# Terminating a Liouville–Lanczos chain: the polarisability of a model process-gas molecule

## Problem

A closed-shell molecule with real Kohn–Sham orbitals is treated in adiabatic time-dependent density functional theory with a local exchange-correlation kernel. An electric field along $x$ varies as $e^{-i\omega t}$, and $z$ is a complex energy, equal to $\hbar\omega+i0^+$ for the retarded response. The polarisability volume, which is the SI polarisability divided by $4\pi\varepsilon_0$, is

$$
\alpha(z)=\frac{e^2}{4\pi\varepsilon_0}\,d^{\mathsf T}\left(M-z^2K^{-1}\right)^{-1}d . \tag{1}
$$

The vector $d$ has the components $2\langle\varphi_c|x|\varphi_v\rangle$, one for each pair of an occupied orbital $v$ and an empty orbital $c$. The diagonal matrix $K$ holds the Kohn–Sham energy differences, and $M$ is $K$ plus the Hartree and exchange-correlation coupling between pairs. Both matrices are real and symmetric, and their eigenvalues are taken to be positive and bounded away from zero. The total oscillator strength $N$ is defined by $d^{\mathsf T}Kd=\hbar^2N/m_e$.

Consider a model of a process-gas molecule in a plane-wave cell with an orbital cutoff $E_c$ of 60 Ry. The model has the following premises, and all numerical results belong to it.

- The occupied orbitals share one level, which lies below the vacuum level by an assumed energy $\Delta$ = 10 eV. The total oscillator strength is assumed to be $N$ = 8.
- The cell is so large that the unbound states form a continuum, with kinetic energies from $0$ to $E_c$. The coupling is assumed to leave the edges of the excitation continuum at their independent-particle values, $\Delta$ and $W=\Delta+E_c$.
- The first two Lanczos coefficients have the assumed values $\beta_1$ = 40 eV and $\beta_2$ = 300 eV. The later ones are assumed to alternate without end: $\beta_3=\beta_5=\dots=a$ and $\beta_4=\beta_6=\dots=b$, with $a,b>0$.

**(a)** Express $\alpha(z)$ as a continued fraction in the Lanczos coefficients.

**(b)** Sum the alternating tail of the fraction and find its spectrum.

**(c)** Determine $a$ and $b$.

**(d)** Calculate $\alpha$ in the static limit and at photon energies of 5 eV and 15 eV.

**(e)** Find the discrete excitations and divide the oscillator strength between them and the continuum.

**(f)** If the chain is cut off after an even number of sites, with no terminator, how many sites are needed to bring the relative error of $\alpha(0)$ below 0.001?

## Solution

### (a) The chain

Introduce the Liouvillian $L$, a metric $S$ and a starting vector $u$:

$$
L=\begin{pmatrix}0&K\\ M&0\end{pmatrix},\qquad
S=\begin{pmatrix}M&0\\ 0&K\end{pmatrix},\qquad
u=\begin{pmatrix}0\\ d\end{pmatrix}.
$$

The matrix $S$ is positive definite and $SL$ is symmetric. Hence $L$ is self-adjoint in the scalar product $\langle p,q\rangle=p^{\mathsf T}Sq$, in which $\langle u,u\rangle=d^{\mathsf T}Kd$. Solving $(z-L)p=u$ gives $z(z^2-MK)^{-1}d$ for the lower block of $p$, so that

$$
\langle u,(z-L)^{-1}u\rangle=z\,d^{\mathsf T}K(z^2-MK)^{-1}d=-z\,d^{\mathsf T}\left(M-z^2K^{-1}\right)^{-1}d .
$$

With the normalised vector $q_1=u/\sqrt{\langle u,u\rangle}$ and $g(z)=\langle q_1,(z-L)^{-1}q_1\rangle$, Eq. (1) becomes

$$
\alpha(z)=-C\,\frac{g(z)}{z},\qquad C=\frac{e^2}{4\pi\varepsilon_0}\,\frac{\hbar^2N}{m_e}. \tag{2}
$$

For the model, $C$ = 878 eV² Å³.

The Lanczos recursion builds orthonormal vectors $q_j$ by applying $L$ repeatedly to $q_1$. Since $L$ exchanges the upper and lower blocks, the $q_j$ lie alternately in the lower and the upper one. The metric does not mix the blocks, so $\langle q_j,Lq_j\rangle=0$ and the recursion reads

$$
Lq_j=\beta_{j-1}q_{j-1}+\beta_jq_{j+1},\qquad \beta_0=0 .
$$

In this basis $L$ is a tridiagonal matrix with zero diagonal: a chain in which $\beta_j$ couples site $j$ to site $j+1$. Let $g_j$ be the first diagonal element of the resolvent of the chain that begins at site $j$. Block inversion, with site $j$ as one block and the later sites as the other, gives $g_j=1/(z-\beta_j^2g_{j+1})$. Applying this twice,

$$
g(z)=\cfrac{1}{z-\cfrac{\beta_1^2}{z-\beta_2^2\,t(z)}}, \tag{3}
$$

where the terminator $t=g_3$ belongs to the chain with couplings $a,b,a,b,\dots$

### (b) The terminator

Removing two sites from the tail reproduces it. Therefore

$$
t=\cfrac{1}{z-\cfrac{a^2}{z-b^2t}},\qquad\text{or}\qquad
zb^2t^2-(z^2-a^2+b^2)\,t+z=0 . \tag{4}
$$

The discriminant factorises:

$$
(z^2-a^2+b^2)^2-4z^2b^2=\left[(z-b)^2-a^2\right]\left[(z+b)^2-a^2\right]=(z^2-E_+^2)(z^2-E_-^2),
$$

with $E_+=a+b$ and $E_-=|a-b|$. As a diagonal resolvent element of a bounded symmetric matrix, $t$ is analytic off the real axis and behaves as $1/z$ at large $|z|$. The two roots of Eq. (4) have the product $1/b^2$, so the other root grows as $z/b^2$ and is rejected. The result is

$$
\boxed{\,t(z)=\frac{z^2-a^2+b^2-R(z)}{2zb^2}\,},\qquad
R(z)^2=(z^2-a^2+b^2)^2-4z^2b^2, \tag{5}
$$

on the branch with $R\sim z^2$ at infinity. In terms of principal square roots this branch is

$$
R(z)=\sqrt{z-E_+}\,\sqrt{z-E_-}\,\sqrt{z+E_-}\,\sqrt{z+E_+}.
$$

The function $R$ is even in $z$, and $t$ is odd. At $z=E+i0^+$ with $E>0$, each negative radicand contributes a factor $i$. With $Q(E)=\sqrt{\left|(E_+^2-E^2)(E^2-E_-^2)\right|}$,

$$
R=\begin{cases}-Q, & 0<E<E_-,\\ iQ, & E_-<E<E_+,\\ +Q, & E>E_+ .\end{cases} \tag{6}
$$

The continuous spectral density $\rho=-\operatorname{Im}t/\pi$ is thus

$$
\rho(E)=\frac{Q(E)}{2\pi b^2|E|}\qquad\text{for}\qquad |a-b|\le|E|\le a+b, \tag{7}
$$

and zero elsewhere. It consists of two bands, one at positive and one at negative energy.

The denominator of Eq. (5) allows a pole at $z=0$. There $R=-|a^2-b^2|$, and the numerator equals $b^2-a^2+|a^2-b^2|$. For $a>b$ it vanishes, and $t$ is regular at the origin. For $a<b$ it equals $2(b^2-a^2)$, and the spectrum contains, besides the two bands, a pole at zero energy of weight

$$
p_0=1-\frac{a^2}{b^2}. \tag{8}
$$

Exchanging $a$ and $b$ therefore leaves the band edges in place but creates or removes a state in the middle of the gap.

### (c) The asymptotic coefficients

For real $z$, each level of Eq. (3) turns a real value of the tail into a real one, apart from poles, and a non-real value into a non-real one. Hence $g$ has the same continuum as $t$, and the premises require $a+b=W$ and $|a-b|=\Delta$.

The static limit fixes the order. If $a<b$, then $t\simeq p_0/z$ near the origin, and Eq. (3) gives

$$
g(z)\simeq\frac{1}{z}\,\frac{1}{1+\beta_1^2/(p_0\beta_2^2)} .
$$

By Eq. (2), $\alpha$ would diverge as $z^{-2}$. But Eq. (1) has the finite static value $(e^2/4\pi\varepsilon_0)\,d^{\mathsf T}M^{-1}d$. Thus $a>b$, and

$$
a-b=\Delta,\qquad \frac{a+b}{2}=\frac W2=\frac{E_c}{2}\left(1+\frac{\Delta}{E_c}\right). \tag{9}
$$

The odd-even difference is the onset of the continuum. The mean coefficient is half the upper edge of the continuum, which is half the cutoff energy up to the relative correction $\Delta/E_c$.

With $E_c$ = 816.3 eV and $W$ = 826.3 eV, the coefficients are

- $a=E_c/2+\Delta$ = 418.2 eV,
- $b=E_c/2$ = 408.2 eV.

Their mean, 413.2 eV, exceeds $E_c/2$ by 1.2 %.

### (d) Static and dynamic polarisability

Near the origin write $t=-cz+O(z^3)$. The terms of first order in Eq. (4) give $c=1/(a^2-b^2)=1/(\Delta W)$. Equation (3) then gives $g=-z(1+\beta_2^2c)/\beta_1^2+O(z^3)$, so that

$$
\alpha(0)=\frac{C}{\beta_1^2}\left(1+\beta_2^2c\right)=\frac{C}{\beta_1^2}\left(1+\frac{\beta_2^2}{\Delta W}\right). \tag{10}
$$

Here $C/\beta_1^2$ = 0.549 Å³ and $\beta_2^2/(\Delta W)$ = 10.9, which gives $\alpha(0)$ = 6.52 Å³.

At finite frequency it is convenient to use the dimensionless function $s=zt$, which depends on $z$ through $z^2$. Equations (2) and (3) combine to

$$
\alpha(z)=-\frac{C}{z^2}\left(1+\frac{\beta_1^2}{D}\right),\qquad D=z^2-\beta_1^2-\beta_2^2\,s . \tag{11}
$$

The lower photon energy lies in the gap, where $R=-Q$. The higher one lies in the band, where $R=iQ$. Equations (5), (6) and (11) give:

| Quantity | $\hbar\omega$ = 5 eV | $\hbar\omega$ = 15 eV |
|---|---|---|
| $Q$ (eV²) | 7160 | 9240 |
| $\operatorname{Re}s$ | −0.00325 | −0.0241 |
| $\operatorname{Im}s$ | 0 | −0.0277 |
| $\operatorname{Re}D$ (eV²) | −1280 | 796 |
| $\operatorname{Im}D$ (eV²) | 0 | 2500 |
| $\operatorname{Re}\alpha$ (Å³) | 8.69 | −4.63 |
| $\operatorname{Im}\alpha$ (Å³) | 0 | 2.27 |

The positive imaginary part at the higher energy describes absorption. It comes from the branch cut of the terminator, with no finite broadening added to $z$.

### (e) Discrete line and continuum

Discrete excitations are the zeros of $D$ outside the band. Put $\xi=z^2$. Because $\rho$ is even and the tail has no pole for $a>b$,

$$
s(\xi)=2\int_\Delta^W\frac{\xi\,\rho(E)}{\xi-E^2}\,dE,\qquad
\frac{ds}{d\xi}=-2\int_\Delta^W\frac{E^2\rho(E)}{(\xi-E^2)^2}\,dE<0
$$

for real $\xi$ outside the band. Thus $D$ increases with $\xi$, and it has at most one zero in the gap and at most one above the band. At the edges $R=0$, and Eq. (5) gives $s(\Delta^2)=-\Delta/b$ and $s(W^2)=W/b$. Also $s(0)=0$. The values of $D$ at these three points are

- $D(0)=-\beta_1^2$, which is negative,
- $D(\Delta^2)=\Delta^2-\beta_1^2+\beta_2^2\Delta/b$ = 705 eV², which is positive,
- $D(W^2)=W^2-\beta_1^2-\beta_2^2W/b$ = 4.99 × 10⁵ eV², which is positive.

The model therefore has one line in the gap and none above the band.

To locate the line, multiply Eq. (4) by $z$:

$$
b^2s^2-(\xi-a^2+b^2)\,s+\xi=0 . \tag{12}
$$

The condition $D=0$ means $\xi=\beta_1^2+\beta_2^2s$. Substitution leaves

$$
(b^2-\beta_2^2)\,s^2+(a^2-b^2-\beta_1^2+\beta_2^2)\,s+\beta_1^2=0,
$$

with the roots −0.01678 and −1.245. In the gap $s$ runs from $0$ down to $-\Delta/b$ = −0.0245, so the first root, called $s_0$, is the one required. The line lies at $E_0=\sqrt{\beta_1^2+\beta_2^2s_0}$ = 9.50 eV, which is 0.50 eV below the onset.

The strength $f_0$ of the line and the density $df/dE$ of the continuum are defined by

$$
\alpha(z)=\frac CN\left[\frac{f_0}{E_0^2-z^2}+\int_\Delta^W\frac{df}{dE}\,\frac{dE}{E^2-z^2}\right]. \tag{13}
$$

The residue of Eq. (11) at $\xi=E_0^2$ gives $f_0=N\beta_1^2/(E_0^2\,dD/d\xi)$. Differentiating Eq. (12) and using $2b^2s-(\xi-a^2+b^2)=-R$ gives $ds/d\xi=(1-s)/R$. Since $R=-Q$ in the gap,

$$
f_0=\frac{N\beta_1^2}{E_0^2\left[1+\beta_2^2(1-s_0)/Q(E_0)\right]} . \tag{14}
$$

With $Q(E_0)$ = 2580 eV², the strength is $f_0$ = 3.90.

Inside the band Eq. (13) gives $\operatorname{Im}\alpha=(\pi C/2NE)\,df/dE$. Equation (11) gives $\operatorname{Im}\alpha=C\beta_1^2\operatorname{Im}D/(E^2|D|^2)$, with $\operatorname{Im}D=\beta_2^2Q/(2b^2)$. Equating the two,

$$
\frac{df}{dE}=\frac{N\beta_1^2\beta_2^2\,Q(E)}{\pi b^2E\,|D|^2}. \tag{15}
$$

At 15 eV this density is 0.198 eV⁻¹. Numerical integration of Eq. (15) from $\Delta$ to $W$ gives a continuum strength of 4.10. Line and continuum add up to 8, equal to $N$. This is the value that Eq. (13) requires, because $g\sim1/z$ implies $\alpha\sim-C/z^2$ at large $|z|$.

The continuum rises steeply from zero at the onset $\Delta$ = 10 eV, peaks just above it and then falls off in a long tail. The curve is $df/dE$ from Eq. (15) in the lowest part of the band, for $\beta_1$ = 40 eV, $\beta_2$ = 300 eV and $E_c$ = 60 Ry. The vertical line marks the discrete excitation in the gap at $E_0$ = 9.50 eV, which carries the remaining strength $f_0$ = 3.90.

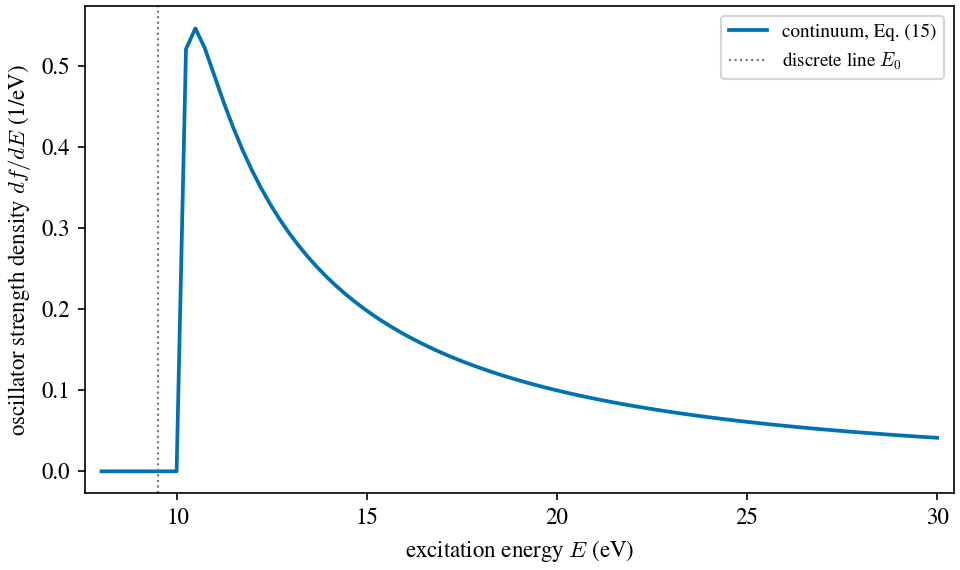

### (f) The chain without a terminator

Cut the chain after $n=2+2m$ sites, so that the tail has $2m$ of them. Its resolvent element $t_m$ obeys the first form of Eq. (4), with $t_m$ on the left, $t_{m-1}$ on the right and $t_0=0$. Writing $t_m=-c_mz+O(z^3)$ gives

$$
c_m=\frac{1+b^2c_{m-1}}{a^2},\qquad c_0=0,
$$

and summing the geometric series,

$$
c_m=\frac{1-(b/a)^{2m}}{a^2-b^2}.
$$

The static polarisability $\alpha_n(0)$ of the cut chain is the first form of Eq. (10) with $c_m$ in place of $c$. It falls short of $\alpha(0)$ by the fraction

$$
\delta_n=1-\frac{\alpha_n(0)}{\alpha(0)}=\eta\left(\frac ba\right)^{n-2},\qquad
\eta=\frac{\beta_2^2}{\Delta W+\beta_2^2}. \tag{16}
$$

For the model, $\eta$ = 0.916 and $b/a$ = 0.9761. A chain of 20 sites gives 2.66 Å³, against 6.52 Å³ for the infinite chain.

By Eq. (9), $a/b=1+2\Delta/E_c$. The error is therefore below a tolerance $\delta<\eta$ when

$$
n-2>\frac{\ln(\eta/\delta)}{\ln(1+2\Delta/E_c)} .
$$

Since $\ln(1+y)<y$ for $y>0$, the right-hand side exceeds $(E_c/2\Delta)\ln(\eta/\delta)$, so the ratio of the cutoff to the onset sets the length required. For $\delta$ = 0.001 the smallest even length is $n$ = 284 sites. The terminated fraction, Eqs. (3) and (5), gives the infinite-chain value of the model from the four numbers $\beta_1$, $\beta_2$, $a$ and $b$.